# Steering as a thin lens: falling sticking without a precursor

A molecule that falls straight onto a reactive site can be captured. A lateral force above the surface also bends other molecules towards that site, and it bends slow ones more than fast ones. This makes sticking fall with energy although no molecule is ever trapped in a precursor state. The formula for this effect has a pole, and this page shows what goes wrong near it.

## Model and conventions

The setting is a model entrance channel for N₂ on W(100). Its parameters are assumed, so the numbers below belong to the model and not to the real surface.

- The molecule is a point of mass $M$ that arrives at normal incidence. Its descent is prescribed at constant speed $v$, with $E=Mv^2/2$.
- The surface is divided into square cells of side $a$ and area $A=a^2$. Start points are spread evenly over each cell.
- The lateral position $\mathbf r=(x,y)$ is measured from the cell centre. At height $z$ the lateral potential is $k(z)\,r^2/2$ up to the cell edge, and $K=\int k\,dz>0$ is the lens strength.
- The lens is thin: $\mathbf r$ does not change while the molecule crosses it.
- A distance $L$ below the lens, each cell has a reactive hole of radius $\rho<a/2$ at its centre. A molecule that lands in a hole sticks, and any other molecule is reflected.

The assumed values are $a=$ 3.2 Å, $\rho=$ 0.4 Å, $L=$ 5 Å and $K=$ 40 meV/Å. The task is to find the sticking probability $S$ at $E=$ 110 meV.

## The attempt (wrong)

**This section contains an error and ends in a wrong answer.**

1. The lateral force is $-k\mathbf r$. With $dt=dz/v$ for the path length $dz$, the lateral momentum after the lens is $-\mathbf r K/v$.

2. Dividing by $Mv$ gives the slope of the path, $-\mathbf r K/(Mv^2)=-\mathbf r/f$, with the focal length
$$f=\frac{2E}{K}.$$

3. After the drift $L$ the molecule lands at $\mathbf r'=(1-L/f)\,\mathbf r$.

4. It is captured if $r'\le\rho$, so the start point must lie in a disc of radius
$$R=\frac{\rho}{|1-L/f|}.$$

5. The captured share of the cell is the area of this disc divided by the area of the cell:
$$S=\frac{\pi R^2}{A}=\frac{\pi\rho^2/A}{(1-L/f)^2}.$$

6. At 110 meV the focal length is 5.50 Å and the disc radius is 4.40 Å. The wrong answer is $S=$ 5.94.

## The symptom

A sticking probability cannot exceed 1. The answer above says that out of 100 arriving molecules, 594 stick.

The pole gives a second warning. Define the focusing energy, at which $f=L$:
$$E_f=\frac{LK}{2}.$$
Then $L/f=E_f/E$, and the formula of step 5 reads
$$S_{\rm disc}=\frac{\pi\rho^2}{A}\,\frac{E^2}{(E-E_f)^2}.$$
Its integral over any energy interval that contains $E_f$ diverges. A beam whose energy density is continuous and nonzero at $E_f$ would therefore have an infinite mean sticking probability.

## The faulty line

The faulty line is step 5. Steps 1 to 4 follow from the premises, provided that the start point lies in the cell. Step 5 counts the whole disc, including any part that lies outside the cell. Molecules that start there pass through a neighbour's lens and are steered to the neighbour's hole. Counting them here as well counts them more than once.

The disc fits into the cell only if $R\le a/2$. At $R=a/2$ the formula gives $S_{\rm disc}=\pi/4$. This yields a quick check:

> The disc formula holds in this model, for $E\ge E_f/2$, if and only if the value it returns is at most $\pi/4$.

The error thus begins before the result passes 1. A value between $\pi/4$ and 1 looks harmless and is already too large.

## The mended derivation

### Which molecules can reach the hole

Write the landing map as $\mathbf r'=m\,\mathbf r$ with
$$m=1-\frac{E_f}{E}.$$
A negative $m$ means that the path has crossed the axis before it lands.

For $E\ge E_f/2$ we have $|m|\le1$. The landing points then fill a copy of the cell that is shrunk about its centre, or the full cell if $|m|=1$. A molecule that starts in a cell therefore lands in the same cell, and the only hole it can enter is its own. The rest of the derivation uses this energy range.

### The area that counts

The sticking probability is the area shared by the disc and the square, divided by $a^2$. Let $q=R/a=\rho/(a|m|)$. There are three cases.

**The disc fits into the cell**, $q\le1/2$:
$$S=\pi q^2.$$

**The disc crosses the sides but does not reach the corners**, $1/2<q<1/\sqrt2$. Four equal circular segments stick out. Each is bounded by a chord at distance $a/2$ from the centre, so its area is $R^2\arccos\frac{a}{2R}-\frac a2\sqrt{R^2-\frac{a^2}{4}}$. Subtracting all four gives
$$S=\pi q^2-4\left[q^2\arccos\frac{1}{2q}-\frac12\sqrt{q^2-\frac14}\right].$$

**The disc covers the cell**, $q\ge1/\sqrt2$:
$$S=1.$$

At $q=1/\sqrt2$ the middle expression gives $\pi/2-4(\pi/8-1/4)=1$, so the cases join without a step. At $E=E_f$ all paths meet on the axis, and $S=1$ there too.

### Where steering saturates

The last case requires $|m|\le\sqrt2\,\rho/a$. Solving for the energy gives a plateau around the focusing energy:
$$\frac{E_f}{1+\sqrt2\,\rho/a}\le E\le\frac{E_f}{1-\sqrt2\,\rho/a}.$$

With the assumed parameters $E_f=$ 100 meV, and the plateau runs from 85.0 to 121 meV. The energy of the task lies inside it. The mended answer is $S=1$.

### Why sticking falls with energy

Above $E_f$, a higher energy gives a larger $m$ and a smaller disc. The shared area cannot grow when the disc shrinks, so $S$ stays at 1 up to the end of the plateau and falls from there on. Once the disc fits into the cell, the original formula applies. For $E\gg E_f$ it becomes
$$S\simeq\frac{\pi\rho^2}{A}\left(1+\frac{2E_f}{E}\right).$$
The limit is the hole-model value $S_0=\pi\rho^2/A$, which is 0.0491 here. It is the share of molecules that hit the hole without any steering.

Below the plateau the lens is too strong. The paths cross the axis and spread again, so $S$ decreases as the energy is lowered. At $E=E_f/2$, where $m=-1$, it is back at $S_0$. The fall of sticking with rising energy thus belongs to the high-energy side of the focus.

## The size of the error

The table compares the disc formula with the shared area.

| $E$ (meV) | $m$ | $R$ (Å) | $S_{\rm disc}$ | $S$ |
|---|---|---|---|---|
| 70 | −0.429 | 0.933 | 0.267 | 0.267 |
| 90 | −0.111 | 3.60 | 3.98 | 1 |
| 110 | 0.0909 | 4.40 | 5.94 | 1 |
| 130 | 0.231 | 1.73 | 0.922 | 0.875 |
| 200 | 0.500 | 0.800 | 0.196 | 0.196 |
| 400 | 0.750 | 0.533 | 0.0873 | 0.0873 |

At 110 meV the wrong answer is too large by a factor of 5.94. At 130 meV the disc formula returns a value below 1, yet it exceeds the correct one by 0.0467. The formula fails between 80 and 133 meV, where the disc extends beyond the cell.

### Cutting the formula off at 1 is not enough

Replacing $S_{\rm disc}$ by 1 wherever it exceeds 1 removes the symptom but leaves part of the error. As long as $S_{\rm disc}\le1$, the excess is the area of the four segments divided by $a^2$. In the middle case its derivative with respect to $q$ is $8q\arccos\frac{1}{2q}$, which is positive, so the excess grows with $q$. Once $S_{\rm disc}$ has passed 1, the excess is $1-S$, which shrinks as $q$ grows. The largest excess therefore occurs at $S_{\rm disc}=1$, that is, at $q=1/\sqrt\pi$. It equals 0.0905, whatever the values of $\rho$, $L$ and $K$. Above the focus, this point lies at 128 meV in the model.

Step 5 of the attempt, with its result cut off at 1, is plotted here against energy together with the shared area $S$, for $a=$ 3.2 Å, $\rho=$ 0.4 Å, $L=$ 5 Å and $K=$ 40 meV/Å. Both curves reach 1 around $E_f$, but the cut-off formula gets there too early on the low-energy side and stays there too long on the high-energy side. Below 80 meV and above 133 meV the two coincide.

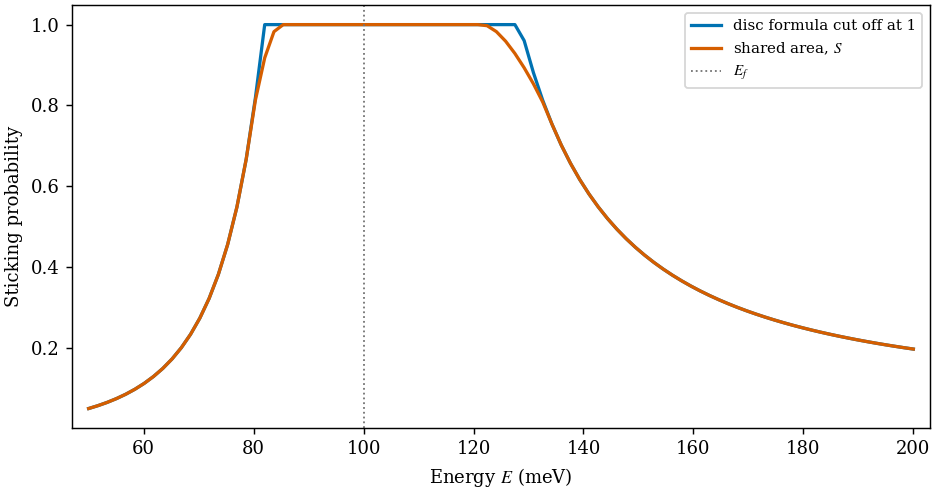

## What the premises leave out

The prescribed descent ignores the exchange of energy between the fall and the lateral motion. Consider instead a static lens of thickness $w$ with $k=K/w$, crossed by a molecule whose descent is free. Two ratios then have to be small:

- $w/f$, so that the molecule hardly moves sideways inside the lens;
- $\dfrac{kr^2/2}{E}=\dfrac{r^2}{wf}$, so that the lateral potential hardly changes the speed of descent.

The first condition can be seen from the motion in such a lens at constant $v$. With $u=\sqrt{w/f}$, and $L$ measured from the lens exit, the landing map is
$$\frac{r'}{r}=\cos u-\frac{L}{f}\,\frac{\sin u}{u},$$
which tends to $1-L/f$ as $u\to0$.

The product of the two ratios is $(r/f)^2$, so at least one of them is no smaller than $r/f$. For a molecule that starts at the cell corner, $r=a/\sqrt2$, and at 110 meV this bound is 0.411. No choice of $w$ gets around it. The values on this page are therefore results for the prescribed descent. A static potential with these parameters calls for trajectories that conserve the total energy.

## Checklist for new members

1. Compute $E_f=LK/2$ and check that $E\ge E_f/2$.
2. Evaluate $S_{\rm disc}$. If it is at most $\pi/4$, it is the model's sticking probability.
3. If it is larger, compute $q$ and use the area shared by the disc and the cell.